A single charge in a carbon nanotube can store information in its spin $s$ and its valley $\tau$, the label for the two families of band states. Cooling prepares one known state only if the next level lies well above $k_BT$. An axial magnetic field sets that spacing, so both the carrier and the field have to be chosen.

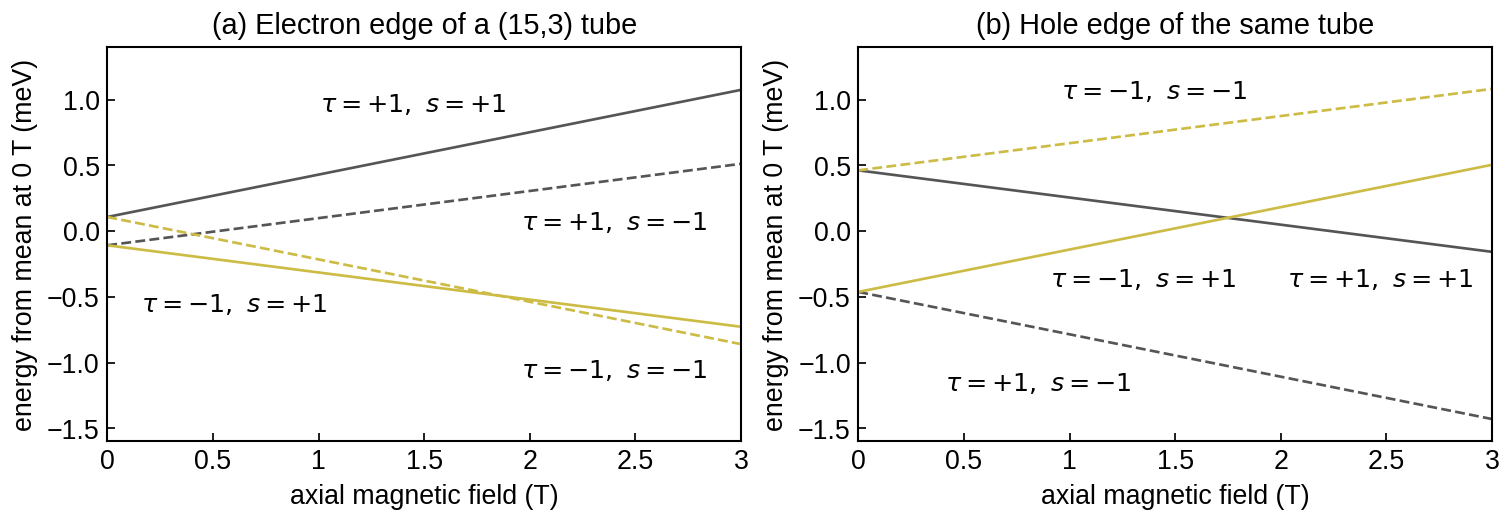

These levels come from a tight-binding model of one narrow-gap tube. An electron settles in the lowest line of (a). Its nearest competitor is farthest away where the two dashed lines cross, yet even there the spacing is just under 0.2 meV, or about 2 K.

A hole settles in the top line of (b), since the ground state removes the highest electron. The line below it first falls away, then another rises to take its place. Set the field where these two cross: the spacing to the top line is about 0.7 meV, or 8 K. Up to 3 T, that makes a hole at this field the best choice, with operation well below 8 K.

The model's atomic spin-orbit strength, 10 meV, is on the high side. With 4 meV, nearer the free carbon atom, the pattern shrinks in proportion: use 40% of the field you read, and expect about 0.3 meV.